# The Siegbahn resolution and the Knowles–Handy sigma vector

## Statement

The sigma vector $\sigma_I=\langle I|\hat H|C\rangle$ of a configuration-interaction (CI) vector $|C\rangle=\sum_J C_J|J\rangle$ can be formed from one-electron coupling coefficients and one matrix product, without constructing the Hamiltonian matrix.

**Conventions.** There are $n$ real orthonormal spatial orbitals, labelled $p,q,r,s$, and a fixed number $N=N_\alpha+N_\beta\ge 1$ of electrons. The labels $I,J,K$ run over all

$$N_{\rm det}=\binom{n}{N_\alpha}\binom{n}{N_\beta}$$

Slater determinants with these spin populations, which span the full CI space. With spin labels $\tau,\tau'$ and any additive constant dropped, the spin-free Hamiltonian is

$$\hat H=\sum_{pq}h_{pq}E_{pq}+\frac12\sum_{pqrs}(pq|rs)\sum_{\tau\tau'}c^\dagger_{p\tau}c^\dagger_{r\tau'}c_{s\tau'}c_{q\tau},\qquad E_{pq}=\sum_\tau c^\dagger_{p\tau}c_{q\tau}.\tag{1}$$

In $(pq|rs)$ the orbitals $p,q$ belong to one electron and $r,s$ to the other. The integrals obey $h_{pq}=h_{qp}$ and $(pq|rs)=(rs|pq)=(qp|rs)$. Define

$$k_{pq}=h_{pq}-\frac12\sum_r(pr|rq),\qquad g_{pqrs}=(pq|rs)+\frac{k_{pq}\delta_{rs}+\delta_{pq}k_{rs}}{N}.\tag{2}$$

**Product form.** On the $N$-electron space,

$$\hat H=\frac12\sum_{pqrs}g_{pqrs}E_{pq}E_{rs}.\tag{3}$$

**Siegbahn resolution.** The matrix elements factor through intermediate determinants $K$ of the same space:

$$H_{IJ}=\frac12\sum_K\sum_{pqrs}\langle I|E_{pq}|K\rangle\,g_{pqrs}\,\langle K|E_{rs}|J\rangle.\tag{4}$$

**Knowles–Handy sigma vector.** The product of this matrix with $C$ follows in three steps, a gather, a contraction and a scatter:

$$D^K_{rs}=\langle K|E_{rs}|C\rangle,\qquad G^K_{pq}=\sum_{rs}g_{pqrs}D^K_{rs},\qquad \sigma_I=\frac12\sum_K\sum_{pq}\langle I|E_{pq}|K\rangle G^K_{pq}.\tag{5}$$

**Cost.** With orbital pairs packed and $g$ treated as a dense matrix, the contraction takes $N_{\rm det}\,[n(n+1)/2]^2$ multiplications. The gather and the scatter consist of signed additions.

## Derivation A: operator algebra

This route rewrites the operator (1) and takes matrix elements at the end.

**Step 1: reorder the two-electron term.** The fermion operators satisfy $\{c_{p\tau},c^\dagger_{q\tau'}\}=\delta_{pq}\delta_{\tau\tau'}$ and $\{c_{p\tau},c_{q\tau'}\}=0$. Moving $c_{q\tau}$ two places to the right produces one contraction and two sign changes:

$$c^\dagger_{p\tau}c_{q\tau}c^\dagger_{r\tau'}c_{s\tau'}=\delta_{qr}\delta_{\tau\tau'}\,c^\dagger_{p\tau}c_{s\tau}+c^\dagger_{p\tau}c^\dagger_{r\tau'}c_{s\tau'}c_{q\tau}.$$

Summed over both spins, this shows that the four-operator sum in (1) equals $E_{pq}E_{rs}-\delta_{qr}E_{ps}$. The second piece contributes $-\frac12\sum_{pqs}(pq|qs)E_{ps}$ to the Hamiltonian. After its summation indices are renamed, it combines with $h_{pq}$ to give $k_{pq}$:

$$\hat H=\hat k+\frac12\sum_{pqrs}(pq|rs)E_{pq}E_{rs},\qquad \hat k=\sum_{pq}k_{pq}E_{pq}.\tag{6}$$

**Step 2: absorb the one-electron term.** The number operator is $\hat N=\sum_rE_{rr}$. Each term of $E_{pq}$ removes one electron and creates one of the same spin, so $E_{pq}$ conserves $N_\alpha$ and $N_\beta$, and $\hat k$ commutes with $\hat N$. The Kronecker deltas in $g$ turn one factor of each product into $\hat N$:

$$\frac12\sum_{pqrs}g_{pqrs}E_{pq}E_{rs}=\frac12\sum_{pqrs}(pq|rs)E_{pq}E_{rs}+\frac{\hat k\hat N+\hat N\hat k}{2N}=\hat H+\left(\frac{\hat N}{N}-1\right)\hat k.\tag{7}$$

The last term vanishes on every $N$-electron state, which proves (3).

**Step 3: insert the identity.** Because the spin populations are conserved, $E_{rs}|J\rangle$ lies in the full CI space. The determinants are an orthonormal basis of that space, so $\sum_K|K\rangle\langle K|$ acts there as the identity and

$$\langle I|E_{pq}E_{rs}|J\rangle=\sum_K\langle I|E_{pq}|K\rangle\langle K|E_{rs}|J\rangle.$$

Together with (3), this gives (4).

**Step 4: order the sums.** Multiply (4) by $C_J$ and sum over $J$. All sums are finite and may be nested as

$$\sigma_I=\frac12\sum_K\sum_{pq}\langle I|E_{pq}|K\rangle\left[\sum_{rs}g_{pqrs}\left(\sum_J\langle K|E_{rs}|J\rangle C_J\right)\right].$$

The round bracket is $D^K_{rs}$ and the square bracket is $G^K_{pq}$. This proves (5).

## Derivation B: counting paths between determinants

This route uses no creation or annihilation operators. It evaluates the right side of (4) for every pair of determinants and compares the result with the Slater–Condon rules, which hold for orthonormal spin orbitals and a Hamiltonian made of one- and two-electron terms.

**Step 1: moves.** Write a determinant as an ordered list of its $N$ occupied spin orbitals; interchanging two entries reverses its sign. Let $u,v,x,y$ denote arbitrary spin orbitals. The move $v\to u$ replaces the entry $v$ by $u$ in the same position. It gives zero if $v$ is absent, or if $u\ne v$ is already present. The idle move $v\to v$ on an occupied entry leaves the list unchanged.

In first quantisation $E_{pq}$ is the sum over electrons of the one-electron operator $|p\rangle\langle q|$. It acts on one entry at a time, so it is the sum of the two moves $q\tau\to p\tau$ with $\tau=\alpha,\beta$.

Let $h_{uv}$ and $(uv|xy)$ equal the spatial integrals when the spins agree within each index pair, and zero otherwise. The definitions (2) then carry over to spin orbitals, with the sum in $k$ running over all $2n$ of them, since those of the other spin add zero. For a given $J$, let $i,j$ denote occupied and $a,b$ empty spin orbitals. Splitting the sum accordingly gives

$$k_{uv}=h_{uv}-\frac12\sum_j(uj|jv)-\frac12\sum_b(ub|bv).\tag{8}$$

**Step 2: paths.** Call the right side of (4) $W_{IJ}$. Substituting the three steps of (5) into one another shows that they deliver $\sum_JW_{IJ}C_J$, so the claim to be proved is $W_{IJ}=H_{IJ}$. A path is a move $y\to x$ that takes $J$ to some $K$, followed by a move $v\to u$ that takes $K$ to $I$. In these terms

$$W_{IJ}=\frac12\sum_{\rm paths}\pm\,g_{uvxy},$$

where the sign is that of the permutation bringing the final list into the order of $I$. Moves that change a spin have zero weight. The phase of $K$ cancels, because $K$ occurs once as a bra and once as a ket. The phases of $I$ and $J$ multiply $W_{IJ}$ and $H_{IJ}$ alike, so $I$ may be taken as the list $J$ with the differing entries replaced in position.

**Step 3: equal determinants.** A path from $J$ to itself consists either of two idle moves, with weight $g_{iijj}$, or of $i\to a$ followed by $a\to i$, with weight $g_{iaai}=(ia|ai)$. All signs are positive. In $g_{iijj}=(ii|jj)+(k_{ii}+k_{jj})/N$ each $k$ term is independent of one of the two indices, and the $N$ values of that index cancel the denominator. Hence

$$W_{JJ}=\sum_ik_{ii}+\frac12\sum_{ij}(ii|jj)+\frac12\sum_{ia}(ia|ai).\tag{9}$$

Inserting (8) cancels the sum over empty orbitals and leaves

$$W_{JJ}=\sum_ih_{ii}+\frac12\sum_{ij}\big[(ii|jj)-(ij|ji)\big],$$

the Slater–Condon diagonal element.

**Step 4: one difference.** Let $I$ be $J$ with $i$ replaced by $a$. A first move that is not idle must remove $i$ or fill $a$, since otherwise $K$ would differ from $I$ in two spin orbitals. This leaves four classes of paths.

| First move | Second move | Range | Signed weight |
|---|---|---|---|
| $j\to j$ | $i\to a$ | $j$ occupied in $J$ | $(ai\vert jj)+k_{ai}/N$ |
| $i\to a$ | $u\to u$ | $u$ occupied in $I$ | $(uu\vert ai)+k_{ai}/N$ |
| $i\to b$ | $b\to a$ | $b\ne a$ | $(ab\vert bi)$ |
| $j\to a$ | $i\to j$ | $j\ne i$ | $-(ji\vert aj)$ |

The last class ends with $a$ in the position of $j$ and $j$ in the position of $i$. One interchange restores the order of $I$, which accounts for the minus sign.

The first two classes have $N$ members each, so their $k$ terms add up to $2k_{ai}$. The occupied set of $I$ is that of $J$ with $i$ removed and $a$ added, so the integrals of the second class sum to

$$\sum_j(ai|jj)+(aa|ai)-(ai|ii).$$

Here $(aa|ai)$ is the term $b=a$ missing from the third class, and $-(ai|ii)$ is the term $j=i$ missing from the fourth. With both sums completed,

$$W_{IJ}=k_{ai}+\sum_j(ai|jj)+\frac12\sum_b(ab|bi)-\frac12\sum_j(aj|ji).$$

By (8) the sums over $b$ cancel and the two halves of the exchange sum add:

$$W_{IJ}=h_{ai}+\sum_j\big[(ai|jj)-(aj|ji)\big].\tag{10}$$

This is the Slater–Condon element for a single substitution.

**Step 5: two differences.** Let $I$ be $J$ with $i$ replaced by $a$ and $j$ by $b$. Each move must remove one of $i,j$ and fill one of $a,b$, so there are four paths and none of the deltas in $g$ contributes. The moves $i\to a$ and $j\to b$, in either order, give $I$. The moves $i\to b$ and $j\to a$, in either order, give $-I$. Using $(uv|xy)=(xy|uv)$,

$$W_{IJ}=\frac12\big[g_{aibj}+g_{bjai}-g_{ajbi}-g_{biaj}\big]=(ai|bj)-(aj|bi),\tag{11}$$

the Slater–Condon element for a double substitution.

**Step 6: more differences.** Two moves change at most two entries, so $W_{IJ}=0$ when the determinants differ in three or more spin orbitals. The Slater–Condon rules give zero as well.

All cases agree, which proves (4) and (5). The sum over two-move paths is also the matrix of the right side of (3), so (3) follows.

## Pair packing and operation count

The symmetries of the integrals give $k_{pq}=k_{qp}$ and therefore $g_{pqrs}=g_{qprs}=g_{pqsr}$. Introduce pair labels $P=(p\ge q)$ and $R=(r\ge s)$, each with $M=n(n+1)/2$ values, and set $X_P=E_{pq}+E_{qp}$ for $p>q$ and $X_P=E_{pp}$ for $p=q$. Collecting terms with equal coefficients turns (5) into

$$d^K_R=\langle K|X_R|C\rangle,\qquad G^K_P=\sum_Rg_{PR}\,d^K_R,\qquad \sigma_I=\frac12\sum_{K,P}\langle I|X_P|K\rangle G^K_P.\tag{12}$$

The middle step multiplies an $M\times M$ matrix by an $M\times N_{\rm det}$ matrix. Row-by-column evaluation takes $N_{\rm det}M^2$ multiplications, against $N_{\rm det}n^4$ without packing.

For spin $\tau$, a determinant admits $N_\tau$ idle moves and $N_\tau(n-N_\tau)$ substitutions, making

$$L=N_\alpha(n-N_\alpha+1)+N_\beta(n-N_\beta+1)$$

moves in all. Each has coefficient $\pm1$, so the gather and the scatter take $N_{\rm det}L$ signed additions each. The factor $1/2$ can be put into $g$ beforehand. This establishes the stated cost.

The operation counts of the three steps in (12), divided by $N_{\rm det}$, are plotted for half filling, $N_\alpha=N_\beta=n/2$, with the curves interpolating between even $n$. Packing lowers the multiplications of the contraction from $n^4$ to $M^2$, by a factor that approaches 4, while the $2L$ additions of the gather and the scatter grow only quadratically. For comparison, multiplying $C$ by $H$ stored as a dense matrix takes $N_{\rm det}$ multiplications per determinant, a number that is close to $M^2$ at $n=6$ but grows almost exponentially with $n$.

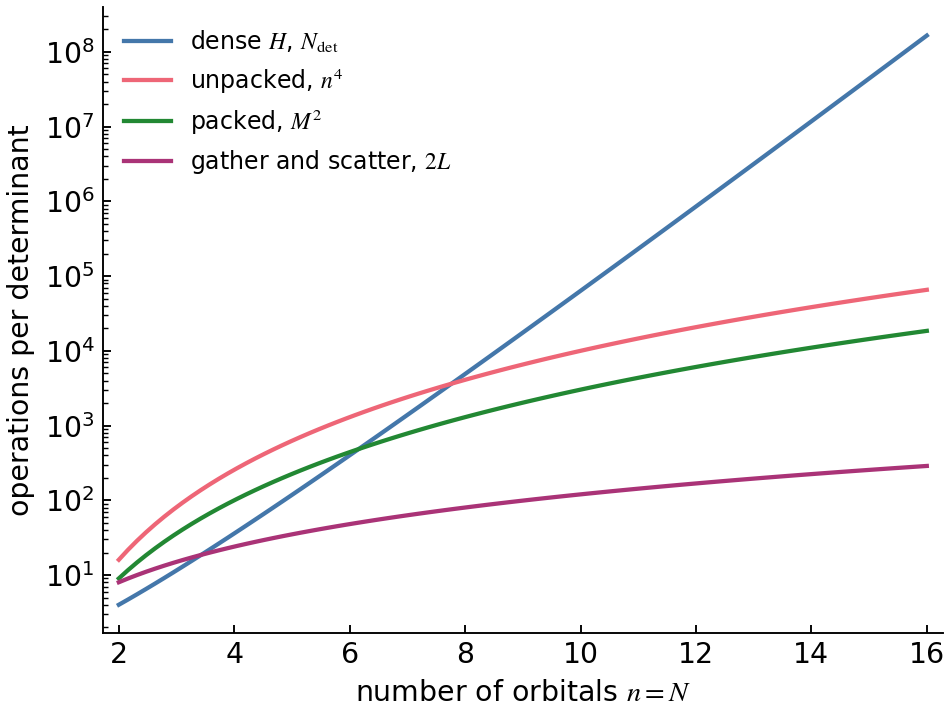

The coupling coefficients also separate by spin. Write each determinant as a string $A$ of $\alpha$ orbitals followed by a string $B$ of $\beta$ orbitals, both in ascending order, so that $C$ becomes a matrix with elements $C_{AB}$. A move changes one string and leaves the other in place. If $\mathbf e^\tau_{pq}$ is the matrix of the move $q\to p$ among strings of spin $\tau$, then

$$\mathbf D_{pq}=\mathbf e^\alpha_{pq}\mathbf C+\mathbf C\,(\mathbf e^\beta_{pq})^{\mathsf T},\tag{13}$$

and the scatter applies the same operation to $\mathbf G_{pq}$.

## What each route assumes

**Both routes** use orthonormal orbitals, a spin-free Hamiltonian with at most two-electron terms, and a fixed $N\ge1$. The symmetry $(pq|rs)=(qp|rs)$ of real orbitals enters neither proof of (5); it is needed for the packing (12).

**Route A** assumes the anticommutation relations and the completeness of the intermediate states. It uses no permutation symmetry of the integrals and no property specific to determinants. Equations (4) and (5) therefore hold in any orthonormal basis of an $N$-electron subspace that every $E_{pq}$ maps into itself. The electron number enters as the eigenvalue of $\hat N$. By (7), a tensor $g$ built for $N$ electrons and applied to a state with $N'$ electrons gives $\hat H+(N'/N-1)\hat k$ in place of $\hat H$.

**Route B** assumes a determinant basis, the Slater–Condon rules and the symmetry $(uv|xy)=(xy|uv)$. It takes the form of $g$ as given and verifies it. The electron number enters as the number of idle moves. Completeness enters as the requirement that every path be counted, including those through an empty orbital $b$ that occurs in neither $I$ nor $J$.

**Consequence for a selected space.** Let $I$ and $J$ belong to a selected set $S$ of determinants, and let $Q$ project onto the determinants outside $S$. Restricting $K$ to $S$ removes from $H_{IJ}$ the amount

$$\Delta_{IJ}=\frac12\sum_{pqrs}(pq|rs)\,\langle I|E_{pq}\,Q\,E_{rs}|J\rangle.\tag{14}$$

The $k$ terms drop out of (14) because each contains $\hat N$ acting on $I$ or $J$, and $Q$ annihilates both. Nothing is lost if $K$ runs over $S$ together with all its single substitutions, since these contain every $E_{rs}|J\rangle$. For $S=\{J\}$, the loss $\Delta_{JJ}$ is the last term of (9).

## Example: the benzene π space, CAS(6,6)

The complete active space (CAS) has six electrons in six π orbitals. With $N_\alpha=N_\beta=3$ there are 20 strings of each spin, and the counts are as follows.

| Quantity | Value |
|---|---|
| Determinants, $N_{\rm det}$ | 400 |
| Packed pairs, $M$ | 21 |
| Moves per determinant, $L$ | 24 |
| Additions in gather and scatter, $2N_{\rm det}L$ | 19200 |
| Multiplications without packing, $N_{\rm det}n^4$ | 518400 |
| Multiplications with packing, $N_{\rm det}M^2$ | 176400 |

**Model.** Take a Hubbard ring of six orthonormal site orbitals, labelled $\mu,\nu$. Its nonzero integrals are $h_{\mu\nu}=-t$ between neighbours and $(\mu\mu|\mu\mu)=U$, with the assumed values $t$ = 2.5 eV and $U$ = 4 eV. The energies below belong to this model.

The trial vector is the Hückel determinant $\Phi$. With $\theta_\mu=\pi\mu/3$, its doubly occupied orbitals have site coefficients $1/\sqrt6$, $\cos\theta_\mu/\sqrt3$ and $\sin\theta_\mu/\sqrt3$, and one-electron energies $-2t$, $-t$ and $-t$. The energy $E_\Phi=C\cdot\sigma$ and the residual norm $\eta=\|\sigma-E_\Phi C\|$ do not depend on the orthonormal orbital basis, so they can be found in two different bases.

**Three-step evaluation in the site basis.** Here $k_{\mu\nu}=h_{\mu\nu}-\frac12U\delta_{\mu\nu}$. Let $\ell$ label the six neighbour pairs. The nonzero packed elements are $g_{\mu\mu,\nu\nu}=U\delta_{\mu\nu}-U/N$ and $g_{\ell,\mu\mu}=g_{\mu\mu,\ell}=-t/N$, so the contraction reads

$$G^K_{\mu\mu}=U d^K_{\mu\mu}-\frac UN\sum_\nu d^K_{\nu\nu}-\frac tN\sum_\ell d^K_\ell,\qquad G^K_\ell=-\frac tN\sum_\nu d^K_{\nu\nu}.$$

Every neighbour move has coefficient $+1$, because the move between sites 6 and 1 passes two other entries of its string.

The amplitude of a string in $\Phi$ is a $3\times3$ minor of the occupied orbital coefficients. It equals $1/(3\sqrt6)$ times twice the area of the triangle formed by the three sites on the unit circle, which gives $w/(6\sqrt2)$. Here $w=1$ for three consecutive sites, $w=3$ for alternating sites and $w=2$ otherwise. Thus $C_{AB}=w_Aw_B/72$. Carrying out (12) with the string operation (13) on all 400 determinants gives $E_\Phi$ = −14 eV and $\eta$ = 2.91 eV.

**Path evaluation in the Hückel basis.** Now $C$ has a single nonzero component, and $\sigma_I=W_{I\Phi}$. The density matrix of one spin is

$$\rho_{\mu\nu}=\frac{1+2\cos(\theta_\mu-\theta_\nu)}{6},$$

with values $1/2$, $1/3$, $0$ and $-1/6$ for sites zero, one, two and three bonds apart. The three terms of (9) are $-8t-3U$, then $\frac12U\sum_\mu(2\rho_{\mu\mu})^2=3U$, and finally $U\sum_\mu\rho_{\mu\mu}(1-\rho_{\mu\mu})=\frac32U$. Therefore

$$E_\Phi=-8t+\tfrac32U.$$

The single substitutions (10) vanish: $h$ is diagonal in this basis, and the uniform $\rho_{\mu\mu}$ makes both two-electron sums proportional to the overlap of $a$ and $i$. The same-spin double substitutions (11) vanish because the on-site interaction gives $(ai|bj)=(aj|bi)$. For opposite spins, with $i,a$ of spin $\alpha$ and $j,b$ of spin $\beta$, the element is $U\sum_\mu\phi_{\mu a}\phi_{\mu i}\phi_{\mu b}\phi_{\mu j}$, where $\phi$ denotes the orbital coefficients. On squaring and summing, each occupied index yields $\rho_{\mu\nu}$ and each empty index yields $\delta_{\mu\nu}-\rho_{\mu\nu}$:

$$\eta^2=U^2\sum_{\mu\nu}\rho_{\mu\nu}^2(\delta_{\mu\nu}-\rho_{\mu\nu})^2=6U^2\left[\left(\tfrac14\right)^2+2\left(\tfrac19\right)^2+\left(\tfrac1{36}\right)^2\right]=\tfrac{19}{36}U^2.$$

These formulas give $E_\Phi$ = −14 eV and $\eta$ = 2.91 eV, in agreement with the site-basis evaluation.

If the intermediate sum is restricted to $K=\Phi$, the last term of (9) is lost and the energy becomes $-8t$ = −20 eV. The singly substituted determinants thus supply $\Delta_{\Phi\Phi}=\frac32U$ = 6 eV as intermediates, although their components in both $C$ and $\sigma$ are zero.